## Which spin-1 states of an NV centre saturate the uncertainty relation?

I model the electronic spin of an NV centre as a spin $S=1$, with $[S_x,S_y]=i\hbar S_z$ and cyclic permutations. My basis is $|{+1}\rangle,|0\rangle,|{-1}\rangle$, the eigenstates of $S_z$ with Condon–Shortley phases. A pure state is called *intelligent* if

$$\Delta S_x\,\Delta S_y=\tfrac{\hbar}{2}\,|\langle S_z\rangle| .$$

**(a)** Find all intelligent states with $\Delta S_x/\Delta S_y=0.6$ and $\langle S_z\rangle>0$.

**(b)** Give their mean spins and uncertainties.

**(c)** Take the model Hamiltonian

$$H=\frac{D}{\hbar^2}S_z^2+\frac{E}{\hbar^2}(S_x^2-S_y^2)+\frac{g\mu_B B}{\hbar}S_z ,$$

with arbitrary $D$ and the assumed values $E/h=5$ MHz and $g=2$. Which field $B$ along $z$ makes the state with $\langle S_x\rangle=\langle S_y\rangle=0$ stationary?

The state $|{+1}\rangle$ is intelligent, but it has $\Delta S_x=\Delta S_y$. How do I find the others?

## Answer

The equality can be turned into a linear eigenvalue problem. The first two steps hold for any spin $j$.

### 1. The condition for equality

For a normalised state $\psi$ define

$$u=(S_x-\langle S_x\rangle)\psi,\qquad v=(S_y-\langle S_y\rangle)\psi ,$$

so that $\|u\|=\Delta S_x$ and $\|v\|=\Delta S_y$. The commutator gives $\operatorname{Im}\langle u|v\rangle=\hbar\langle S_z\rangle/2$. By the Cauchy–Schwarz inequality,

$$\Delta S_x\,\Delta S_y\ge|\langle u|v\rangle|\ge|\operatorname{Im}\langle u|v\rangle|=\tfrac{\hbar}{2}|\langle S_z\rangle| .$$

Take $\Delta S_y\neq0$, as your finite ratio requires. The first inequality becomes an equality when $u$ is a multiple of $v$. The second then becomes one when that multiple is purely imaginary. Hence $u=-iLv$ with real $L$, or

$$(S_x+iLS_y)\,\psi=\lambda\psi,\qquad \lambda=\langle S_x\rangle+iL\langle S_y\rangle . \tag{1}$$

Conversely, taking the expectation value shows that any eigenvector of $S_x+iLS_y$ has this $\lambda$, so it obeys $u=-iLv$ and is intelligent.

Inserting $u=-iLv$ gives $\langle u|v\rangle=iL(\Delta S_y)^2$ and $\Delta S_x=|L|\,\Delta S_y$. For $L\ne0$, therefore, $\langle S_z\rangle$ has the sign of $L$, and

$$(\Delta S_x)^2=\frac{\hbar}{2}\,|L\langle S_z\rangle|,\qquad (\Delta S_y)^2=\frac{\hbar\,|\langle S_z\rangle|}{2|L|}. \tag{2}$$

Your conditions thus fix $L=0.6$.

### 2. Solving the eigenvalue problem

With $S_\pm=S_x\pm iS_y$,

$$S_x+iLS_y=\tfrac12\left[(1+L)S_++(1-L)S_-\right].$$

Let $T=e^{\theta S_z/\hbar}$. Since $S_\pm$ changes $S_z$ by $\pm\hbar$, we have $TS_\pm T^{-1}=e^{\pm\theta}S_\pm$. For $|L|\neq1$ choose

$$e^{2\theta}=\frac{1+L}{1-L},\qquad \kappa=(1-L)e^{\theta}.$$

Then $\kappa e^{\pm\theta}=1\pm L$ and $\kappa^2=1-L^2$, so

$$S_x+iLS_y=\kappa\,TS_xT^{-1}.$$

A rotation takes $S_x$ into $S_z$, so the operator is similar to $\kappa S_z$. It has $2j+1$ linearly independent eigenstates,

$$\psi_m\propto T\,|m\rangle_x,\qquad \lambda_m=m\hbar\kappa,\qquad m=-j,\dots,j, \tag{3}$$

where $S_x|m\rangle_x=m\hbar|m\rangle_x$. The eigenvalues are distinct, so the list is complete.

For $|L|<1$ we take $\theta$ real. Then $\kappa=\sqrt{1-L^2}$, and for $L\neq0$ equation (1) gives $\langle S_x\rangle=m\hbar\kappa$ and $\langle S_y\rangle=0$. For $|L|>1$, $\kappa$ is imaginary. At $L=\pm1$ the operator is $S_\pm$, whose single eigenstate is $|{\pm j}\rangle$; your example is the case $L=1$.

### 3. Part (a): the three states

For spin 1 in your basis,

$$|{\pm1}\rangle_x=\tfrac12\,(1,\ \pm\sqrt2,\ 1),\qquad |0\rangle_x=\tfrac1{\sqrt2}\,(1,\ 0,\ -1),$$

and $\kappa T=\operatorname{diag}(1+L,\ \kappa,\ 1-L)$. Applying this matrix and normalising gives

$$\psi_{\pm1}=\tfrac12\left(1+L,\ \pm\sqrt2\,\kappa,\ 1-L\right),\qquad \psi_0=\frac{\left(1+L,\ 0,\ -(1-L)\right)}{\sqrt{2(1+L^2)}} .$$

With $L=0.6$ we have $\kappa=0.800$, and

$$\psi_{\pm1}=0.800\,|{+1}\rangle\pm 0.566\,|0\rangle+0.200\,|{-1}\rangle ,$$

$$\psi_0=0.970\,|{+1}\rangle-0.243\,|{-1}\rangle .$$

These states are not orthogonal: for instance, $\langle\psi_{+1}|\psi_{-1}\rangle=L^2=0.360$.

### 4. Part (b): means and uncertainties

The mean $\langle S_z\rangle$ is $\hbar$ times the difference between the populations of $|{+1}\rangle$ and $|{-1}\rangle$. Equation (2) then gives the uncertainties:

$$\psi_{\pm1}:\quad \langle S_z\rangle=\hbar L,\qquad \Delta S_x=\frac{\hbar L}{\sqrt2},\qquad \Delta S_y=\frac{\hbar}{\sqrt2},$$

$$\psi_0:\quad \langle S_z\rangle=\frac{2\hbar L}{1+L^2},\qquad \Delta S_x=\frac{\hbar L}{\sqrt{1+L^2}},\qquad \Delta S_y=\frac{\hbar}{\sqrt{1+L^2}} .$$

All three states have $\langle S_y\rangle=0$, and $\langle S_x\rangle$ follows from (3).

| Quantity | $\psi_{\pm1}$ | $\psi_0$ |
|---|---|---|
| $\langle S_x\rangle$ | $\pm 0.800\,\hbar$ | $0$ |
| $\langle S_z\rangle$ | $0.600\,\hbar$ | $0.882\,\hbar$ |
| $\Delta S_x$ | $0.424\,\hbar$ | $0.514\,\hbar$ |
| $\Delta S_y$ | $0.707\,\hbar$ | $0.857\,\hbar$ |
| $\Delta S_x\,\Delta S_y$ | $0.300\,\hbar^2$ | $0.441\,\hbar^2$ |

In each column the last entry equals $\hbar\langle S_z\rangle/2$, as required.

Both uncertainties are larger in $\psi_0$ than in $\psi_{\pm1}$ throughout $0<L<1$, as the plot against $L$ shows; the vertical line marks your ratio $L=0.6$. As $L\to0$ the states become eigenstates of $S_x$ and $\Delta S_x$ vanishes. As $L\to1$ all three merge into your example $|{+1}\rangle$, and the four curves meet at $\hbar/\sqrt2$.

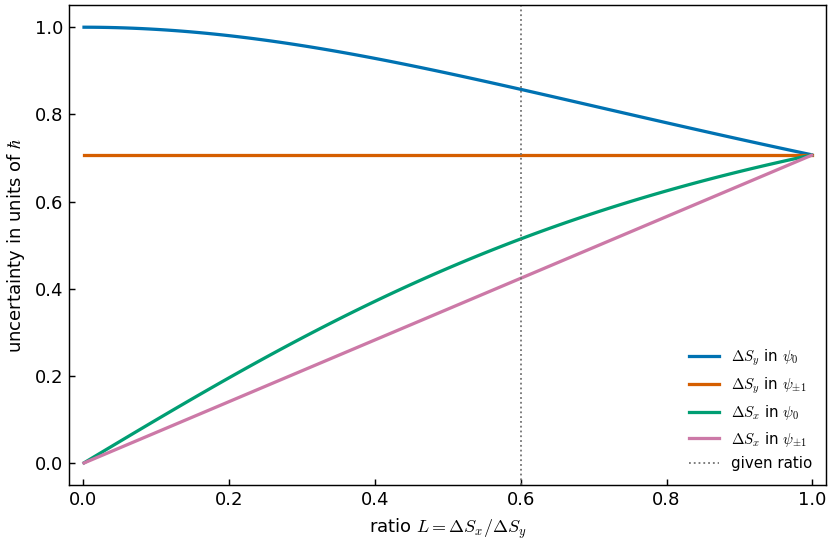

### 5. Part (c): the field

The state with zero mean transverse spin is $\psi_0$. The operator $S_x^2-S_y^2=\tfrac12(S_+^2+S_-^2)$ annihilates $|0\rangle$ and couples $|{+1}\rangle$ to $|{-1}\rangle$ with matrix element $\hbar^2$. On this doublet, with $b=g\mu_BB$,

$$H=\begin{pmatrix}D+b&E\\E&D-b\end{pmatrix}.$$

The two rows of $H\psi_0=(D+\varepsilon)\psi_0$ read

$$\varepsilon=b-E\,\frac{1-L}{1+L},\qquad \varepsilon=-b-E\,\frac{1+L}{1-L}.$$

Their difference and sum give

$$b=-\frac{2L}{1-L^2}\,E,\qquad \varepsilon=-\frac{1+L^2}{1-L^2}\,E ,$$

both independent of $D$. With $\mu_B/h=14.00$ MHz/mT,

$$B=-\frac{2L}{1-L^2}\,\frac{E/h}{g\mu_B/h}=-\frac{ 1.875\times 5\ \text{MHz} }{ 27.99\ \text{MHz/mT} }=−0.335\ \text{mT}.$$

In this model, a field of **0.335 mT along $-z$** makes $\psi_0$ stationary. The doublet energies are $D\pm\sqrt{b^2+E^2}$, and $\varepsilon/h=-10.6$ MHz is negative, so $\psi_0$ is the lower state of the doublet.